# How a closing Knudsen trench amplifies nonconformality

## Premises

A long, straight trench has depth $H$ and uniform initial width $W_0$. Depth $z$ is measured down from the mouth, $W(z,t)$ is the open gap, and $n(z,t)$ is the number density of precursor.

1. **Geometry.** The density is uniform across the gap. Wall slope is ignored in counting wall area and wall motion. The floor neither consumes precursor nor moves.
2. **Transport.** Molecules collide with the walls and not with one another (Knudsen regime). We model this by Fick's law with $D=c\bar vW=D_0W/W_0$, where $\bar v$ is the mean molecular speed and $c$ is a constant. The temperature is uniform.
3. **Reaction.** Each sidewall consumes $kn$ molecules per unit area and time, with constant $k$. Each consumed molecule adds a volume $\Omega$ of solid.
4. **Supply.** The density at the mouth is held at $n_0$.
5. **Time dependence.** The gas is in the steady state belonging to the current wall shape. The walls are treated as a continuum down to zero gap.

The **seam width** $W_s$ is the largest gap remaining when the trench seals. We want its dependence on the reaction rate when that rate is small.

## Step 1. Write the balances

> **Predict.** Which power of $W$ controls how easily precursor moves down the trench?

Per unit trench length, molecules pass depth $z$ at the rate $-DW\,\partial n/\partial z$. The open area supplies one factor of $W$ and the diffusivity another, so the conductance is proportional to $W^2$. A slice $dz$ has two walls, which together consume $2kn\,dz$, and each wall advances at speed $\Omega kn$. Hence

$$\frac{\partial}{\partial z}\left(\frac{D_0W^2}{W_0}\frac{\partial n}{\partial z}\right)=2kn,\qquad \frac{\partial W}{\partial t}=-2\Omega kn .$$

At the mouth $n=n_0$, so the gap there shrinks at a constant rate and vanishes at $t_c=W_0/(2\Omega kn_0)$. Define

$$x=\frac zH,\qquad w=\frac W{W_0},\qquad u=\frac n{n_0},\qquad s=1-\frac t{t_c}.$$

The variable $s$ is the scaled mouth width. It serves as a clock that runs from 1 down to 0. Substitution gives

$$\frac{\partial}{\partial x}\left(w^2\frac{\partial u}{\partial x}\right)=\phi_0^2u,\qquad \frac{\partial w}{\partial s}=u,\qquad \phi_0^2=\frac{2kH^2}{W_0D_0}, \tag{1}$$

with $u=1$ at $x=0$, $\partial u/\partial x=0$ at $x=1$, and $w=1$ at $s=1$. The initial Thiele modulus $\phi_0$ is the single parameter of the scaled problem. Write $u_b(s)$ and $b(s)$ for the values of $u$ and $w$ at the bottom, $x=1$.

## Step 2. Extrapolate the initial step coverage

> **Predict.** If the ratio of bottom to mouth growth rate kept its initial value, which power of $\phi_0$ would the seam follow?

For a uniform gap $w=a$, the transport equation becomes $u''=(\phi_0/a)^2u$. The solution meeting both boundary conditions is

$$u=\frac{\cosh[\phi_0(1-x)/a]}{\cosh(\phi_0/a)},\qquad u_b=\operatorname{sech}\frac{\phi_0}{a}. \tag{2}$$

Step coverage is the sidewall film thickness at the bottom divided by that at the mouth. Growth is proportional to $u$, so its initial value is $S_0=\operatorname{sech}\phi_0$. If this ratio persisted, the bottom gap would lose $S_0W_0$ while the mouth lost $W_0$, leaving

$$W_{\rm naive}=(1-S_0)W_0\simeq\tfrac12\phi_0^2W_0\qquad(\phi_0\ll1). \tag{3}$$

The extrapolation predicts the second power. For later use, $\tanh y\le y$ for $y\ge0$ gives

$$1-\operatorname{sech}y=\tanh y\,\tanh\frac y2\le\frac{y^2}{2}. \tag{4}$$

## Step 3. Let the trench narrow

> **Predict.** At what mouth width does an initially small depletion become large?

While the gap is nearly uniform, put $a=s$ in (2). The effective modulus is then $\phi_0/s$, which grows during filling. For $s\gg\phi_0$ the bottom depletion is $1-u_b\simeq\phi_0^2/(2s^2)$. Since $db/ds=u_b$ and $b(1)=1$, the bottom gap lags behind the mouth by

$$b-s=\int_s^1(1-u_b)\,ds'\simeq\frac{\phi_0^2}{2}\left(\frac1s-1\right). \tag{5}$$

At $s\sim\phi_0$ the effective modulus reaches order one, and the lag becomes comparable to $s$ itself. This suggests a seam of order $\phi_0W_0$. The gap is no longer nearly uniform at that stage, so a proof must handle a general wall shape.

## Step 4. Bracket the bottom density

> **Predict.** Can widening some part of the trench lower the density at the bottom?

Write $u=u_bU$, so that $U=1$ and $\partial U/\partial x=0$ at $x=1$. Integrating the transport equation in (1) twice from the bottom gives

$$U(x)=1+\phi_0^2\int_x^1\frac{dx'}{w(x')^2}\int_{x'}^1U(x'')\,dx''.$$

Iteration yields $U=\sum_{j\ge0}\phi_0^{2j}U_j$, where

$$U_0=1,\qquad U_{j+1}(x)=\int_x^1\frac{dx'}{w(x')^2}\int_{x'}^1U_j(x'')\,dx''.$$

By induction, every $U_j$ is nonnegative, does not increase with $x$, and does not increase when $w$ is enlarged anywhere. For $w=a$ the terms are $U_j=(1-x)^{2j}/[(2j)!\,a^{2j}]$, and the series sums to $\cosh[\phi_0(1-x)/a]$. Taking $a$ as the smallest gap shows, by comparison, that the series converges for any open profile.

The mouth condition gives $u_b=1/U(0)$, so widening cannot lower $u_b$.

The series also shows that $u$ is positive and decreases with depth. Therefore

$$w(x,s)=1-\int_s^1u(x,s')\,ds'$$

increases with depth, and $s\le w\le b$. The mouth seals first, and the widest gap is at the bottom: $W_s=b_fW_0$, where $b_f$ is the limit of $b$ as $s\to0$.

The evolving trench is thus at least as wide as a uniform trench of gap $s$, and at most as wide as one of gap $b$. Equation (2) for these two trenches gives

$$\operatorname{sech}\frac{\phi_0}{s}\;\le\;u_b=\frac{db}{ds}\;\le\;\operatorname{sech}\frac{\phi_0}{b}. \tag{6}$$

## Step 5. Bound the seam from above

> **Predict.** Which side of (6) limits how wide the seam can be?

The slowest bottom growth leaves the widest seam, so use the left side. With $y=\phi_0/s$,

$$b_f=\int_0^1(1-u_b)\,ds\le\int_0^1\left(1-\operatorname{sech}\frac{\phi_0}{s}\right)ds=\phi_0\int_{\phi_0}^\infty\frac{1-\operatorname{sech}y}{y^2}\,dy.$$

The integrand is positive, so extending the lower limit to zero preserves the inequality:

$$b_f\le C\phi_0,\qquad C=\int_0^\infty\frac{1-\operatorname{sech}y}{y^2}\,dy. \tag{7}$$

The integral converges because its integrand is at most $1/2$, by (4), and also at most $1/y^2$. Quadrature gives $C$ = 1.166.

The left side of (6), combined with (4), also gives $1-u_b\le\phi_0^2/(2s^2)$. The estimate in (5) is therefore an upper bound on the lag for every $s>0$.

## Step 6. Bound the seam from below

> **Predict.** Equation (7) still permits a seam of order $\phi_0^2W_0$. How can the right side of (6) exclude it?

That side contains $b$ without an explicit $s$, so the variables separate: $\cosh(\phi_0/b)\,db/ds\le1$. Integrate over $s$ from 0 to 1 and use $\cosh y\ge1+y^2/2$:

$$1\ge\int_{b_f}^1\cosh\frac{\phi_0}{b}\,db\ge1-b_f+\frac{\phi_0^2}{2}\left(\frac1{b_f}-1\right).$$

The right side diverges as $b_f\to0$, so a seam must remain. Multiplying by $b_f$ and rearranging gives

$$b_f^2+\tfrac12\phi_0^2b_f-\tfrac12\phi_0^2\ge0.$$

Hence $b_f$ is at least the positive root of this quadratic:

$$b_f\ge\sqrt{\frac{\phi_0^2}{2}+\frac{\phi_0^4}{16}}-\frac{\phi_0^2}{4}\ge\frac{\phi_0}{\sqrt2}-\frac{\phi_0^2}{4}. \tag{8}$$

## Step 7. Combine the bounds

Under premises 1 to 5, equations (7) and (8) give

$$\boxed{\left(\frac{\phi_0}{\sqrt2}-\frac{\phi_0^2}{4}\right)W_0\;\le\;W_s\;\le\;C\phi_0W_0} \tag{9}$$

For $\phi_0\ll1$ both bounds are linear in $\phi_0$, so **the seam width scales as $\phi_0W_0$**. The step coverage at closure is $1-b_f$. Its deficit is of first order in $\phi_0$, although the initial deficit was of second order.

By (3) and (4), $W_{\rm naive}\le\phi_0^2W_0/2$. The amplification therefore satisfies

$$\frac{W_s}{W_{\rm naive}}\ge\frac{\sqrt2}{\phi_0}-\frac12,$$

which grows without limit as $\phi_0\to0$.

The two bounds (9) on $W_s/W_0$ run nearly parallel, with slope 1 at small $\phi_0$ on logarithmic axes, and the seam lies between them. The extrapolation (3) has slope 2, so it falls ever further below the seam as $\phi_0$ decreases. The vertical line marks $\phi_0$ = 0.112, the value for the ruthenium trench of Step 8.

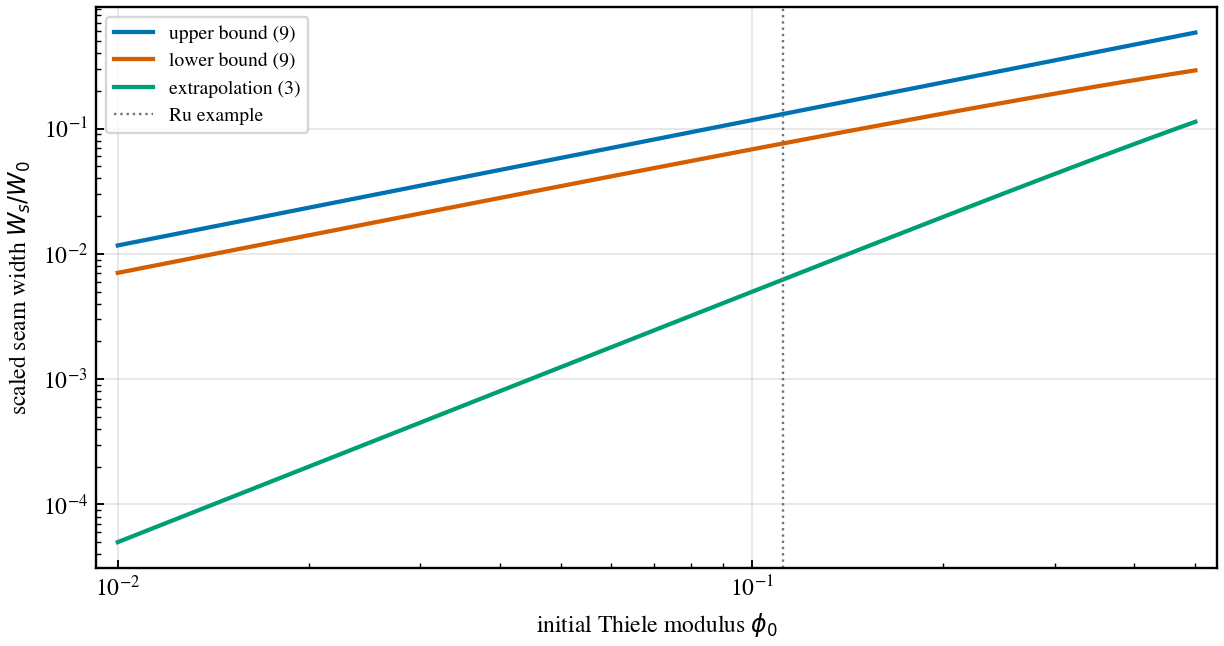

> **Predict.** At fixed depth, does a wider starting trench reduce the seam scale?

Inserting $D_0=c\bar vW_0$ into the definition of $\phi_0$ gives

$$\phi_0W_0=H\sqrt{\frac{2k}{c\bar v}}. \tag{10}$$

The initial width cancels. Halving the seam scale requires half the depth or one quarter of the rate constant.

## Step 8. Illustration: ruthenium in a line trench

Consider Ru deposited from $\mathrm{Ru_3(CO)_{12}}$, of molecular mass $m$ = 639 amu, at $T$ = 450 K. The trench is 20 nm wide and 100 nm deep. As model parameters, assume $c$ = 1 and a reaction probability per wall collision of $\gamma$ = 0.001. The results below belong to this model and are not measured properties of the precursor.

For a Maxwellian gas, $\bar v=\sqrt{8k_BT/(\pi m)}$, with $k_B$ the Boltzmann constant, and the wall collision flux is $n\bar v/4$. Thus $k=\gamma\bar v/4$. The values are $\bar v$ = 122 m/s, $k$ = 3.05 cm/s and $D_0$ = 0.0244 cm²/s.

The speed cancels from the modulus, leaving $\phi_0=(H/W_0)\sqrt{\gamma/(2c)}$ = 0.112. The initial step coverage is 99.4 %.

> **Predict.** With this step coverage, is the trapped seam narrower or wider than 1 nm?

| Quantity | Equation | Value |
|---|---|---|
| Seam extrapolated from initial step coverage | (3) | 0.124 nm |
| Seam scale $\phi_0W_0$ | (10) | 2.24 nm |
| Lower bound on $W_s$ | (9) | 1.52 nm |
| Upper bound on $W_s$ | (9) | 2.61 nm |

The seam is wider than 1 nm, between 12.2 and 21.0 times the extrapolated value. The step coverage at closure lies between 87.0 % and 92.4 %.

When the mouth has narrowed to half its initial width, (5) limits the lag to $\phi_0^2W_0/2$ = 0.125 nm. At least 91.8 % of the final seam width therefore accumulates during the second half of the deposition time.